## Problem: three cells at a triple line

I compare three single-cell updates for a Potts model of grain structure in a metal film. Three cells meet at a triple line, and each carries one of $q=3$ grain orientations $s_1,s_2,s_3$. The energy counts the unlike pairs,

$$E=J\left[(1-\delta_{s_1s_2})+(1-\delta_{s_2s_3})+(1-\delta_{s_3s_1})\right].$$

**Data.** The boundary energy per unlike pair is an assumed model parameter, $J=$ 50 meV. The temperature is $T=$ 600 K. The target standard error of the mean energy is $\varepsilon=$ 0.5 meV.

Each update picks one of the three cells with probability $1/3$. Let $p(s)$ be the Boltzmann probability of label $s$ in that cell, with the other two cells held fixed.

- **Heat bath (H):** draw the new label $s'$ from $p(s')$.
- **Metropolised Gibbs (M):** propose $s'\neq s$ with probability $p(s')/(1-p(s))$, then accept with the Metropolis probability $\min(1,r)$.
- **Barker (B):** make the same proposal as M, but accept with probability $r/(1+r)$.

Here $r$ is the ratio of target times proposal probability for the reverse move to that for the forward move.

**Wanted.** Order the asymptotic variances of the mean energy, compute them, and find the number of updates that each kernel needs to reach $\varepsilon$.

## Solution

### 1. Asymptotic variance

All three kernels are reversible for the Boltzmann distribution $\pi$ and irreducible on the finite state space. I write $\langle f,g\rangle=\sum_x\pi(x)f(x)g(x)$ and $\tilde f=f-\langle f,1\rangle$. For a stationary run of $N$ updates with mean $\bar f_N$, I define $v(f,P)=\lim_{N\to\infty}N\,\mathrm{Var}(\bar f_N)$.

An eigenfunction of $P$ with eigenvalue $\lambda\neq1$ and unit variance contributes

$$1+2\sum_{k=1}^{N-1}\left(1-\frac kN\right)\lambda^k=\frac{1+\lambda}{1-\lambda}-\frac{2\lambda(1-\lambda^N)}{N(1-\lambda)^2}.$$

The last term vanishes as $N\to\infty$, because $|\lambda|\le1$. Summing over the eigenfunctions gives

$$v(f,P)=2\langle\tilde f,(I-P)^{-1}\tilde f\rangle-\mathrm{Var}(f),$$

with the inverse taken on functions of zero mean.

### 2. Peskun ordering

On functions of zero mean $I-P$ is positive definite, so completing the square gives

$$\langle\tilde f,(I-P)^{-1}\tilde f\rangle=\max_g\left\{2\langle\tilde f,g\rangle-\langle g,(I-P)g\rangle\right\}.$$

Reversibility turns the quadratic term into

$$\langle g,(I-P)g\rangle=\tfrac12\sum_{x,y}\pi(x)P(x,y)\,[g(x)-g(y)]^2 .$$

The diagonal of $P$ drops out. If $P_1(x,y)\ge P_2(x,y)$ for all $y\neq x$, the quadratic term is at least as large for $P_1$ at every $g$. The maximum is then no larger, and $v(f,P_1)\le v(f,P_2)$ for every $f$.

### 3. Where the heat bath sits

For the common proposal of M and B,

$$r=\frac{p(s')\,p(s)/(1-p(s'))}{p(s)\,p(s')/(1-p(s))}=\frac{1-p(s)}{1-p(s')}.$$

Given the chosen cell, the probabilities of a move $s\to s'\neq s$ are therefore

$$M=\frac{p(s')}{\max(1-p(s),\,1-p(s'))},\qquad H=p(s'),\qquad B=\frac{p(s')}{2-p(s)-p(s')}.$$

Since $p(s)+p(s')\le1$, I can order the denominators:

$$\max(1-p,1-p')\le1\le2-p-p'\le2\max(1-p,1-p').$$

Hence $M\ge H\ge B\ge\tfrac12M$ off the diagonal. The factor $1/3$ for the choice of cell is common and leaves this order unchanged.

The kernel $\tfrac12(I+P_M)$ has off-diagonal elements $\tfrac12P_M$. Its $I-P$ is half that of M, so its variance is

$$4\langle\tilde f,(I-P_M)^{-1}\tilde f\rangle-\mathrm{Var}(f)=2v_M+\mathrm{Var}(f).$$

Peskun ordering now gives the full chain

$$\boxed{v_M\le v_H\le v_B\le2v_M+\mathrm{Var}(f)}$$

### 4. Reduction to three classes

I set $x=e^{-J/(k_BT)}$ and group the 27 states by energy.

| Class | Labels | Energy | Number of states | Weight per state |
|---|---|---|---|---|
| 0 | all alike | $0$ | 3 | $1$ |
| 1 | two alike | $2J$ | 18 | $x^2$ |
| 2 | all different | $3J$ | 6 | $x^3$ |

With $z=1+6x^2+2x^3$ the class probabilities are

$$\pi_0=\frac1z,\qquad \pi_1=\frac{6x^2}{z},\qquad \pi_2=\frac{2x^3}{z}.$$

By symmetry under permutations of cells and labels, the probability of moving to another class depends on the present class alone. The class sequence is therefore a Markov chain. One update cannot connect classes 0 and 2, so I need two upward probabilities, $a_0$ for $0\to1$ and $a_1$ for $1\to2$.

- **From class 0** the neighbours of the chosen cell are alike. The matching label has $p=1/(1+2x^2)$, and each of the two others has $p=x^2/(1+2x^2)$.
- **From class 1** the step up needs a cell of the like pair, chosen with probability $2/3$. Its neighbours differ. Each matching label has $p=1/(2+x)$, and the third label has $p=x/(2+x)$.

Inserting these into the move probabilities of section 3 gives

| Kernel | $a_0$ | $a_1$ |
|---|---|---|
| M | $2x^2/(1+x^2)$ | $x/3$ |
| H | $2x^2/(1+2x^2)$ | $2x/[3(2+x)]$ |
| B | $2x^2/(1+3x^2)$ | $2x/[3(3+x)]$ |

To invert $I-P$, I solve $(I-P)g=\tilde E$. Multiplying by $\pi$ and summing over classes $0$ to $k$ leaves the flux across one link,

$$\pi_ka_k(g_k-g_{k+1})=F_k,\qquad F_k=\sum_{j\le k}\pi_j\tilde E_j .$$

Summation by parts gives $\langle\tilde E,g\rangle=\sum_kF_k(g_k-g_{k+1})$, and so

$$v=2\left(\frac{F_0^2}{\pi_0a_0}+\frac{F_1^2}{\pi_1a_1}\right)-\mathrm{Var}(E).$$

The $F_k$ are energies and the $\pi_k$ and $a_k$ are pure numbers, so $v$ is in meV².

### 5. Numbers

The thermal energy is $k_BT=$ 51.7 meV, which gives $x=$ 0.380. Then:

- $\pi_0=$ 0.506, $\pi_1=$ 0.439, $\pi_2=$ 0.0556
- $\langle E\rangle=2J\pi_1+3J\pi_2=$ 52.2 meV
- $\mathrm{Var}(E)=$ 2910 meV²
- $F_0=-\pi_0\langle E\rangle=$ −26.4 meV
- $F_1=-\pi_2(3J-\langle E\rangle)=$ −5.44 meV

For M the two link terms are $F_0^2/(\pi_0a_0)=$ 5460 meV² and $F_1^2/(\pi_1a_1)=$ 532 meV². Twice their sum, less $\mathrm{Var}(E)$, is $v_M$. The other kernels follow in the same way. To leading order in $1/N$ the squared standard error is $v/N$, so I set $N=v/\varepsilon^2$.

| Kernel | $a_0$ | $a_1$ | $v$ (meV²) | $N$ (single-cell updates) |
|---|---|---|---|---|
| M | 0.253 | 0.127 | 9060 | 3.63 × 10⁴ |
| H | 0.224 | 0.106 | 1.06 × 10⁴ | 4.26 × 10⁴ |
| B | 0.202 | 0.0750 | 1.26 × 10⁴ | 5.02 × 10⁴ |

The upper bound is $2v_M+\mathrm{Var}(E)=$ 2.10 × 10⁴ meV², and the three variances obey the boxed chain.

The boundary energy $J$ is varied in the plot at fixed $T=$ 600 K, with the variances of H and B and the upper bound $2v_M+\mathrm{Var}(E)$ all divided by $v_M$. For large $J$ the three kernels become nearly equivalent, while for small $J$ they separate and B comes close to the upper bound.

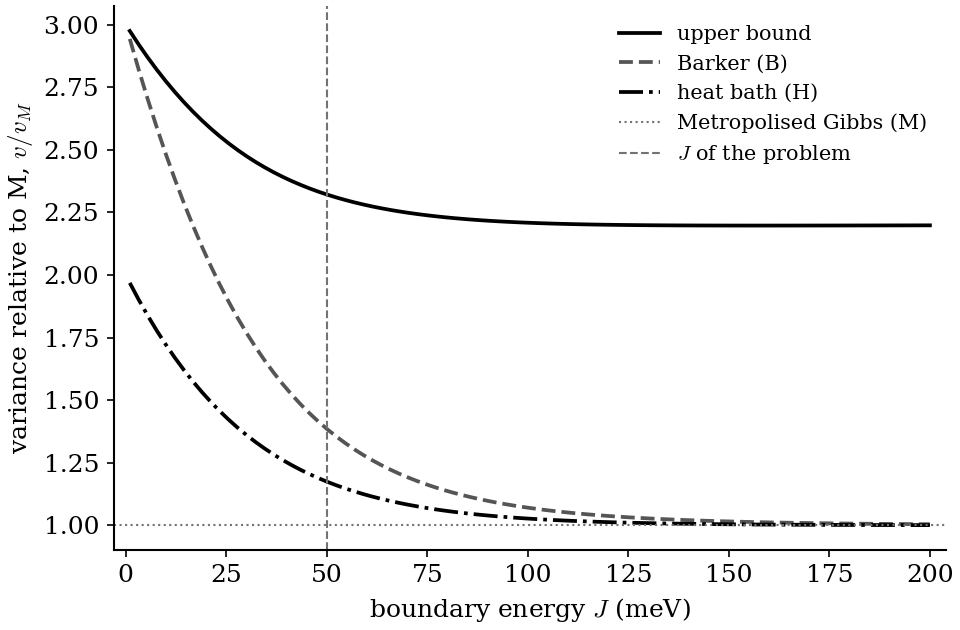

**Answer.** In this model the heat bath needs 1.17 times as many updates as Metropolised Gibbs for the same standard error. Replacing the heat bath by Metropolised Gibbs saves 14.8 % of the updates.